# Apparent activation energy of parallel conduction paths

## Question

A resistive memory cell conducts through $n$ parallel paths. Path $i$ has the conductance

$$G_i=A_i\,e^{-E_i/kT},\qquad A_i>0,$$

where $A_i$ and $E_i$ do not depend on the temperature $T$, and $k$ is the Boltzmann constant. All paths share one temperature and one voltage, and each is ohmic. The apparent activation energy is the negative slope of the Arrhenius plot,

$$E_{\rm app}=-\frac{d\ln (G/G_0)}{d\beta},\qquad \beta=\frac1{kT},\qquad G=\sum_i G_i ,$$

with a fixed reference conductance $G_0$, which drops out of the slope and is omitted below.

Show that $E_{\rm app}$ is the conductance-weighted mean of the $E_i$, that its derivative with respect to $\beta$ is minus the weighted variance of the $E_i$, and that it never falls on heating.

- (a) Prove this by differentiation. (5 marks)
- (b) Prove it again by comparing two temperatures, without using part (a). (7 marks)
- (c) State what each route assumes. (4 marks)
- (d) Apply the result to a model TiO$_2$ cell with two paths between 200 K and 400 K. (5 marks)

**Notation.** The weights and weighted averages at inverse temperature $\beta$ are

$$w_i=\frac{G_i}{G},\qquad \sum_i w_i=1,\qquad \bar E=\sum_i w_iE_i,\qquad \mathrm{Var}(E)=\sum_i w_i(E_i-\bar E)^2 .$$

All weights are positive because all $A_i$ are positive. Expanding the square gives $\mathrm{Var}(E)=\sum_i w_iE_i^2-\bar E^2$.

## (a) First derivation: differentiation

**Slope (2 marks).** With $A_i$ and $E_i$ constant, $dG_i/d\beta=-E_iG_i$. The conductances add, so

$$E_{\rm app}=-\frac1G\frac{dG}{d\beta}=\frac{\sum_i E_iG_i}{G}=\sum_i w_iE_i=\bar E .$$

**Change of the weights (1 mark).** From $\ln w_i=\ln G_i-\ln G$,

$$\frac{d\ln w_i}{d\beta}=-E_i+\bar E,\qquad\text{so}\qquad \frac{dw_i}{d\beta}=w_i(\bar E-E_i).$$

On cooling, $\beta$ grows, and weight moves from paths with $E_i>\bar E$ to paths with $E_i<\bar E$.

**Change of the mean (1 mark).** The $E_i$ are constant, so the mean changes through its weights:

$$\frac{dE_{\rm app}}{d\beta}=\sum_iE_iw_i(\bar E-E_i)=\bar E^2-\sum_iw_iE_i^2=-\mathrm{Var}(E).$$

**Heating (1 mark).** Since $d\beta/dT=-1/(kT^2)$, the chain rule gives

$$\boxed{\;E_{\rm app}=\bar E,\qquad \frac{dE_{\rm app}}{dT}=\frac{\mathrm{Var}(E)}{kT^2}\ge 0\;}$$

The variance is a sum of squares with positive weights. It vanishes when all $E_i$ are equal and is positive otherwise. With at least two different energies, the apparent activation energy therefore rises strictly on heating.

## (b) Second derivation: comparison of two temperatures

This route starts from two separate points of the Arrhenius plot. It first bounds the slope of the chord between them, then lets the points merge.

**Conductance ratio (1 mark).** Take the inverse temperatures $\beta$ and $\beta'=\beta+\delta$ with $\delta>0$, so that the primed state is the colder one. Each path obeys $G_i'=G_i\,x_i$ with $x_i=e^{-\delta E_i}$. Dividing the sum by $G$ gives

$$\frac{G'}{G}=\sum_i w_i x_i\equiv R .$$

The negative slope of the chord is

$$\Phi=-\frac{\ln G'-\ln G}{\delta}=-\frac{\ln R}{\delta}.$$

**Bounds on the chord (3 marks).** For every real $u$,

$$e^u\ge 1+u ,$$

because $e^u-1-u$ has the derivative $e^u-1$, which is negative for $u<0$ and positive for $u>0$, so that its minimum is the value 0 at $u=0$.

Set $u=-\delta(E_i-\bar E)$, multiply by $w_i$ and sum. The linear term cancels by the definition of $\bar E$:

$$\sum_iw_ie^{-\delta(E_i-\bar E)}\ge 1-\delta\sum_iw_i(E_i-\bar E)=1 .$$

The left side is $R\,e^{\delta\bar E}$. Hence $\ln R\ge-\delta\bar E$, which means $\Phi\le\bar E(\beta)$.

Now start from the cold end, with its own weights $w_i'=G_i'/G'$ and mean $\bar E'=\bar E(\beta')$. Here $G/G'=\sum_iw_i'e^{\delta E_i}$. The same inequality with $u=\delta(E_i-\bar E')$ gives

$$\frac{G}{G'}\ge e^{\delta\bar E'},\qquad\text{so}\qquad \Phi=\frac1\delta\ln\frac{G}{G'}\ge\bar E(\beta').$$

Together,

$$\boxed{\;\bar E(\beta+\delta)\le\Phi\le\bar E(\beta)\;}$$

The outer terms show that the weighted mean at the colder temperature cannot exceed that at the hotter one. The mean therefore never falls on heating, and no derivative has been taken of it.

**Slope from the chord (1 mark).** The mean $\bar E$ is a ratio of finite sums of exponentials with a positive denominator, so it is continuous in $\beta$. As $\delta\to0$, both bounds tend to $\bar E(\beta)$, and so does $\Phi$. Applied to the pair $\beta-\delta$ and $\beta$, the bounds give the same limit from the other side. The slope of the Arrhenius plot thus exists, and $E_{\rm app}=\bar E$.

**Finite change of the mean (1 mark).** The new weights are $w_i'=w_ix_i/R$. Therefore

$$\bar E'-\bar E=\frac{\sum_iw_ix_iE_i-R\bar E}{R}
=\frac1{2R}\sum_{i,j}w_iw_j(E_i-E_j)(x_i-x_j).$$

The last equality follows by expanding the product: the two terms with equal indexes each give $\sum_iw_iE_ix_i$, the two mixed terms each give $-\bar E R$, and the factor $1/2$ removes the doubling. This identity holds for either sign of $\delta$.

**Rate of change (1 mark).** As $\delta\to0$, $R\to1$ and $(x_i-x_j)/\delta\to-(E_i-E_j)$. Division by $\delta$ then gives

$$\frac{dE_{\rm app}}{d\beta}=-\frac12\sum_{i,j}w_iw_j(E_i-E_j)^2=-\mathrm{Var}(E),$$

since the double sum, once expanded, equals $2\sum_iw_iE_i^2-2\bar E^2$. This completes the second proof.

## (c) What each route assumes

**Premises of both routes (1 mark).**

- The paths are ohmic and in parallel at one common voltage, so their conductances add.
- All paths have the same temperature.
- The number of paths is finite, and each $A_i$ is positive.
- Neither $A_i$ nor $E_i$ depends on temperature.

**First route (1 mark).** It uses the derivative of the exponential and the chain rule at a single temperature. The positive sign of the weights enters the final inequality through $\mathrm{Var}(E)\ge0$.

**Second route (1 mark).** It uses $e^u\ge1+u$ multiplied by the weights, so it needs positive weights as soon as it bounds the chord. Those bounds hold for any two temperatures, however far apart, as long as the common premises hold between these two states. Continuity and the limit of small $\delta$ enter when the chord is turned into a local slope.

**Why the prefactors must be constant (1 mark).** If $A_i$ varies with temperature, differentiation of $\ln G$ gives

$$E_{\rm app}=\sum_iw_i\left(E_i-\frac{d\ln A_i}{d\beta}\right).$$

Take $A_i=c_i\beta$ with constant $c_i>0$, which is a prefactor proportional to $1/T$. Then $d\ln A_i/d\beta=1/\beta=kT$ and

$$E_{\rm app}=\bar E-kT .$$

For a single path, $\bar E=E_1$ is constant and $dE_{\rm app}/dT=-k<0$. The apparent energy now falls on heating, so the monotonic result does not survive without the premise of constant prefactors.

## (d) The two-path cell

**Model (1 mark).** The model TiO$_2$ cell has the assumed path energies $E_1=$ 0.1 eV and $E_2=$ 0.4 eV, and the assumed prefactors $A_1=$ 10⁻⁶ S and $A_2=$ 0.1 S. The results below belong to this model. With $\Delta=E_2-E_1$, the ratio $G_1/G_2=(A_1/A_2)e^{\beta\Delta}$ gives

$$w_2=\frac{1}{1+(A_1/A_2)\,e^{\Delta/kT}},\qquad E_{\rm app}=E_1+w_2\Delta,\qquad \mathrm{Var}(E)=w_2(1-w_2)\Delta^2 .$$

The variance follows from the deviations $E_1-\bar E=-w_2\Delta$ and $E_2-\bar E=(1-w_2)\Delta$.

**Values (2 marks).**

| $T$ (K) | $G$ (S) | $w_2$ | $E_{\rm app}$ (eV) | $dE_{\rm app}/dT$ (meV/K) |
|---|---|---|---|---|
| 200 | 3.03 × 10⁻⁹ | 0.00275 | 0.101 | 0.0716 |
| 300 | 4.00 × 10⁻⁸ | 0.477 | 0.243 | 2.90 |
| 400 | 9.67 × 10⁻⁷ | 0.943 | 0.383 | 0.350 |

The apparent energy rises down the table, as the theorem requires, while both path energies stay fixed. The rise comes from the growing share $w_2$ of the path with the higher energy.

**Equal conductances (1 mark).** Setting $G_1=G_2$ gives, for $A_2>A_1$,

$$T_\times=\frac{\Delta}{k\ln(A_2/A_1)} ,$$

which is 302 K and lies inside the stated range. There $w_2=1/2$, so $E_{\rm app}=(E_1+E_2)/2=$ 0.250 eV. The variance is $\Delta^2/4$, and insertion of $T_\times$ into the heating rate gives

$$\left.\frac{dE_{\rm app}}{dT}\right|_{T_\times}=\frac{\Delta^2}{4kT_\times^2}=\frac k4\left(\ln\frac{A_2}{A_1}\right)^2 ,$$

or 2.86 meV/K. The energy difference has cancelled from this rate.

The apparent activation energy $E_{\rm app}$ of the model cell is plotted against temperature, with the path energies fixed at $E_1=$ 0.1 eV and $E_2=$ 0.4 eV and the prefactors at $A_1=$ 10⁻⁶ S and $A_2=$ 0.1 S. It rises throughout the range, from close to $E_1$ at the cold end towards $E_2$ at the hot end, and passes midway between them at $T_\times$.

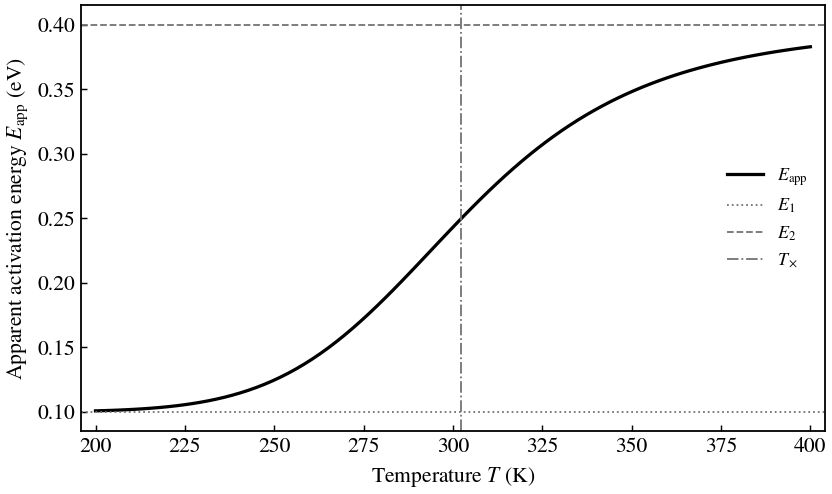

**Slope between the end points (1 mark).** Let $\beta_L$ and $G_L$ belong to 200 K, and $\beta_H$ and $G_H$ to 400 K. Integration of the definition of $E_{\rm app}$ gives

$$\Phi=\frac{\ln(G_H/G_L)}{\beta_L-\beta_H}=\frac1{\beta_L-\beta_H}\int_{\beta_H}^{\beta_L}E_{\rm app}\,d\beta .$$

The two end points alone thus yield the average of $E_{\rm app}$ over inverse temperature, here 0.199 eV. This value lies between the first and last apparent energies in the table, as the bounds of part (b) demand. It also lies strictly between $E_1$ and $E_2$, so it is the activation energy of neither path.